Steady penetration length along a moving grain boundary

Problem

A polycrystalline semiconductor fills the half-space y > 0, where y is the depth below its surface. A flat grain boundary, normal to the surface, moves in the +x direction at speed V. A source on the surface feeds dopant into the boundary. The grain ahead is clean, and the grain that grows behind takes up dopant from the boundary.

(a) Find the steady depth profile left behind, using a continuum flux balance.
(b) Find it again from the random walk of a single dopant atom. Show in both routes that lattice diffusion ahead of the boundary does not change the penetration length.
(c) Evaluate the result for a model system.
(d) State what each route assumes.

Premises and conventions

1. The boundary stays flat. Its speed V > 0 is imposed and is the same at all depths and times. The grains extend without limit ahead, behind and in depth, and nothing depends on the third coordinate z.

2. The boundary is a slab of width δ. Its dopant concentration cb is uniform across the slab, and its diffusivity along y is Db. Concentrations count atoms per unit volume, so the boundary holds δ cb atoms per unit area.

3. The segregation factor s is the equilibrium ratio of cb to the lattice concentration. Crystal laid down by the boundary has the concentration cᵢ = cb/s of the depth at which it forms.

4. The dopant is dilute: s, Db and the lattice diffusivity D are constants, and the atoms move independently, with no drift relative to the crystal.

5. In the lattice the dopant diffuses along x. Lattice diffusion along y is set to zero, so the source feeds the grains through the boundary and not directly.

6. The source holds cb = s c₀ at y = 0. The lattice far ahead is clean, the concentration is bounded, and the state is steady in the frame of the boundary.

The result to be proved is

c(y) = c₀ exp(−y/L),   L = √(s δ Db/V),

where c(y) is the concentration in the grain behind the boundary.

(a) Route 1: flux balance in the moving frame

Step 1. The lattice equation.

Measure x from the boundary, and treat the slab as a plane at x = 0 with a front face 0⁺ and a rear face 0⁻. Take both faces to be in local equilibrium with the slab, so that the lattice concentration at each is cᵢ(y). In this frame the crystal moves with velocity −V. The dopant flux along +x is the sum of diffusion and transport by the crystal:

j = −D ∂c/∂x − V c.   (1)

By premise 5 there is no lattice flux along y. The steady state therefore requires ∂j/∂x = 0, or

D ∂²c/∂x² + V ∂c/∂x = 0.   (2)

For D > 0 the general solution in either grain is

c = α(y) + β(y) exp(−x/ℓ),   ℓ = D/V.   (3)

Step 2. The grain ahead.

The lattice is clean as x → +∞, so α = 0, and the value at the face gives β = cᵢ. Inserting this in (1),

c = cᵢ exp(−x/ℓ),   j(0⁺) = D cᵢ/ℓ − V cᵢ = 0.   (4)

The boundary pushes ahead of itself a doped layer holding cᵢ ℓ atoms per unit area. Diffusion carries V cᵢ atoms per unit area and time into this layer, and the advancing boundary takes the same number back.

Step 3. The grain behind.

The exponential in (3) diverges as x → −∞, so β = 0 and α = cᵢ. Hence

c = cᵢ,   j(0⁻) = −V cᵢ.   (5)

The concentration behind is independent of x, and the crystal carries dopant away from the boundary at the rate V cᵢ per unit area.

For D = 0 the flux is j = −V c. With c = 0 ahead and, by premise 3, c = cᵢ behind, the two face fluxes are again those of (4) and (5).

Step 4. The balance of the boundary.

Per unit length along z, the current down the boundary is

Jb = −δ Db dcb/dy = −s δ Db dcᵢ/dy.

A strip between y and y + dy gains −(dJb/dy) dy from this current. It gains j(0⁻) dy through its rear face and loses j(0⁺) dy through its front face. In the steady state the sum vanishes:

−dJb/dy + j(0⁻) − j(0⁺) = 0.

With (4) and (5) this becomes

s δ Db d²cᵢ/dy² = V cᵢ.   (6)

The lattice diffusivity has dropped out, because neither face flux contains it.

Step 5. Solution.

The solutions of (6) are exp(−y/L) and exp(+y/L), with L² = s δ Db/V. Boundedness removes the growing one, and the source fixes cᵢ(0) = c₀. By (5) the grain behind has c = cᵢ, so

c(y) = c₀ exp(−y/L),   L = √(s δ Db/V).   (7)

Step 6. Conservation check.

The current entering at the surface is

J = Jb(0) = s δ Db c₀/L = V L c₀.   (8)

The dose left under unit area of surface is Q = ∫₀^∞ c dy = c₀ L. The boundary sweeps an area V per unit time and unit length along z, so it deposits dopant at the rate V Q = V L c₀, equal to the intake (8).

(b) Route 2: random walk of one atom

This route finds how long an atom spends in the boundary before it is left behind for good, and then how deep it diffuses in that time. It uses none of equations (1) to (8).

Step 1. Jump rates.

Divide the grains into planes parallel to the boundary, with spacing a. Label them n = 1, 2, … ahead and n = −1, −2, … behind, and let n = 0 denote the boundary. A lattice atom jumps to each neighbouring position at the rate Γ = D/a². The boundary advances by one plane at a time, at random instants with mean rate V/a, and each advance lowers the label of a lattice atom by one. The label of a lattice atom therefore rises and falls at the rates

p = Γ (forward),   q = Γ + V/a (backward).   (9)

At equilibrium a lattice plane holds a c atoms per unit area, while the boundary holds s δ c. Define κ = a/(s δ), and take κ ≤ 1. Detailed balance requires that a boundary atom jump to each adjacent plane at the rate κΓ.

By premise 3, a newly formed plane receives a cb/s atoms per unit area, which is the fraction κ of the boundary's content. Each advance thus leaves a given boundary atom behind with probability κ. Adding jumps and advances, an atom leaves the boundary forward at the rate κp and backward at the rate κq. The duration of one visit to the boundary is exponentially distributed with rate

λ = κ (p + q).

Step 2. Probability of return.

Let hₙ be the probability that an atom on plane n reaches the boundary before it reaches a distant plane, M spacings away on its own side. Conditioning on the first move gives

(p + q) hₙ = p hₙ₊₁ + q hₙ₋₁.

For p > 0 the solutions are combinations of a constant and ρⁿ, with ρ = q/p > 1. The end values are h₀ = 1 and zero on the distant plane. They give

h₁ = (ρ^M − ρ)/(ρ^M − 1),
h₋₁ = (ρ^(−1) − ρ^(−M))/(1 − ρ^(−M)).

As M → ∞,

h₁ → 1,   h₋₁ → p/q.   (10)

An atom that leaves forward is recaptured with probability one. An atom that leaves backward escapes for good with probability 1 − p/q. A departure is backward with probability q/(p + q), so the probability that a given departure is the last is

f = [q/(p + q)] (1 − p/q) = (q − p)/(p + q).   (11)

For p = 0 every departure is backward and final, and (11) correctly gives f = 1.

Step 3. Total residence time.

The atom makes m visits with probability f (1 − f)^(m−1). The mean number of visits is

N = 1/f = 1 + 2D/(V a).

Let t be the sum of the durations of all visits. The Laplace transform of the duration density of one visit, with transform variable σ, is φ = λ/(λ + σ). The visits are independent, so the transform of the density of t is the geometric series

Σ f (1 − f)^(m−1) φ^m = f φ/[1 − (1 − f) φ] = f λ/(σ + f λ),

summed over m ≥ 1. This is the transform of an exponential density with rate

f λ = κ (q − p) = [a/(s δ)] (V/a) = V/(s δ).

The total residence time therefore has the density

g(t) = (1/τ) exp(−t/τ),   τ = s δ/V.   (12)

Both Γ and a have cancelled. Faster lattice diffusion multiplies the number of visits and divides their mean duration 1/λ by the same factor.

Step 4. Motion in depth.

By premise 5 the depth of an atom is frozen during each excursion into the lattice. Its motion along y is thus diffusion with coefficient Db, timed by a clock that runs while the atom is in the boundary. The rates of Step 1 do not depend on y, so t is independent of this motion.

The source both emits and reabsorbs atoms at y = 0. In the steady state each reabsorbed atom can be paired with an emitted one. By (12) the remaining residence time does not depend on the time already spent, so the replacement has the same statistical future as the atom it replaces. The source is therefore equivalent to a reflecting surface at which new atoms start at a net rate J per unit length along z, with J still to be found.

After a boundary time t, an atom started at the reflecting surface has the depth density

G(y, t) = (π Db t)^(−1/2) exp[−y²/(4 Db t)],   (13)

which is normalised on y > 0.

Step 5. Distribution of the final depth.

The density of the depth at which the atom is left behind is

w(y) = ∫₀^∞ g(t) G(y, t) dt.

Define L = √(Db τ), and substitute t = τu² and b = y/(2L). Then

w(y) = [2/(√π L)] I(b),   I(b) = ∫₀^∞ exp(−u² − b²/u²) du.

For b > 0, differentiation under the integral gives

dI/db = −2b ∫₀^∞ u⁻² exp(−u² − b²/u²) du.

The change of variable u → b/u turns the right side into −2 I(b). Since I(0) = √π/2, it follows that I(b) = (√π/2) exp(−2b), and

w(y) = (1/L) exp(−y/L),   L = √(Db τ) = √(s δ Db/V).   (14)

Step 6. From probability to concentration.

An atom's total residence time exceeds t with probability exp(−t/τ). The steady content of the boundary per unit area is therefore

δ cb(y) = J ∫₀^∞ exp(−t/τ) G(y, t) dt = J τ w(y).

The source condition cb(0) = s c₀ gives J τ/L = s δ c₀, so J = V L c₀.

Per unit time and unit length along z, J w(y) dy atoms are left between y and y + dy, in a swept volume V dy. Their mean concentration is

c(y) = J w(y)/V = c₀ exp(−y/L).   (15)

Equations (15) and (14) reproduce (7). They identify L as the mean depth at which an atom is left, and as the diffusion length along the boundary for the mean residence time s δ/V.

(c) Model system

Take a model doped semiconductor with these assumed parameters: δ = 0.5 nm, s = 30, Db = 10⁻¹² cm²/s, V = 0.1 nm/s, a = 0.25 nm and c₀ = 10¹⁹ cm⁻³. They give κ = 0.0167, which satisfies κ ≤ 1. The results for the model are

τ = s δ/V = 150 s,
L = √(s δ Db/V) = 122 nm,
Q = c₀ L = 1.22 × 10¹⁴ cm⁻².

At a depth of 300 nm the concentration is 8.63 × 10¹⁷ cm⁻³.

To follow the cancellation in Route 2, compute L = √(Db N/λ) for D = 0 and for two assumed lattice diffusivities.

D = 0: no doped layer ahead, one visit, 1/λ = 150 s, L = 122 nm.

D = 10⁻¹⁵ cm²/s: ℓ = 1 nm, N = 9, 1/λ = 16.7 s, L = 122 nm.

D = 10⁻¹⁴ cm²/s: ℓ = 10 nm, N = 81, 1/λ = 1.85 s, L = 122 nm.

By (7) and (8), raising V fourfold halves L and Q and doubles the intake J. A profile measured at known V determines the product s δ Db = V L², and not its three factors separately.

The depth y runs along the horizontal axis of the figure, which shows the profile (7) for V = 0.025, 0.1 and 0.4 nm/s, with s, δ, Db and c₀ held at their model values. On the logarithmic scale each profile is a straight line that starts at c₀ and falls to c₀/e at y = L, which is 245, 122 and 61.2 nm respectively. A faster boundary leaves a shallower profile, and none of the lines depends on the lattice diffusivity D.

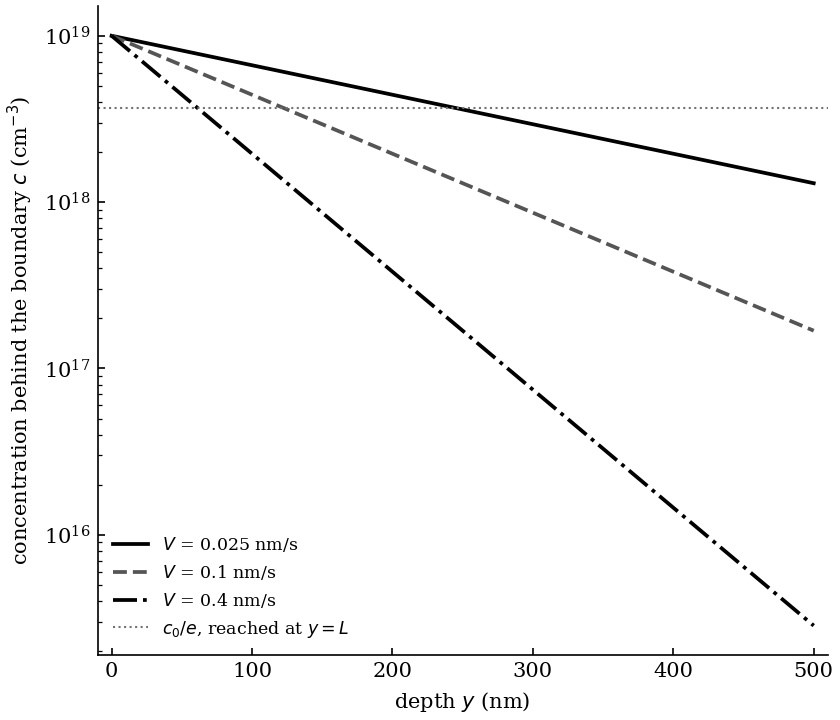

(d) What each route assumes

Both routes rest on premises 1 to 6, which are the range of validity of the result. Premise 5 enters Route 1 by making (2) hold at each depth separately. It enters Route 2 by freezing the depth between visits. The clean lattice ahead enters Route 1 as α = 0, and Route 2 as the statement that every atom starts at the source.

Route 1 adds that the lattice is a continuum obeying Fick's law and that both faces are in local equilibrium with the boundary. It needs no model of individual jumps. Since (4) and (5) were obtained separately, and neither face flux contains D, the result also holds when the two grains have different lattice diffusivities.

Route 2 adds that jumps and boundary advances are memoryless events, that exchange with the boundary obeys detailed balance, and that κ ≤ 1. It does not impose equilibrium at the front face. Since every atom that goes ahead returns, the net steady current between neighbouring positions ahead is zero. The mean concentration on plane n ≥ 1 is then

cᵢ (p/q)ⁿ = cᵢ (1 + V a/D)^(−n),

which lies below cᵢ already on the first plane. With x = n a held fixed and a → 0, this tends to cᵢ exp(−V x/D), the profile (4) of Route 1. The residence time (12) contains neither a nor D, so Route 2 gives L = √(s δ Db/V) without taking that limit.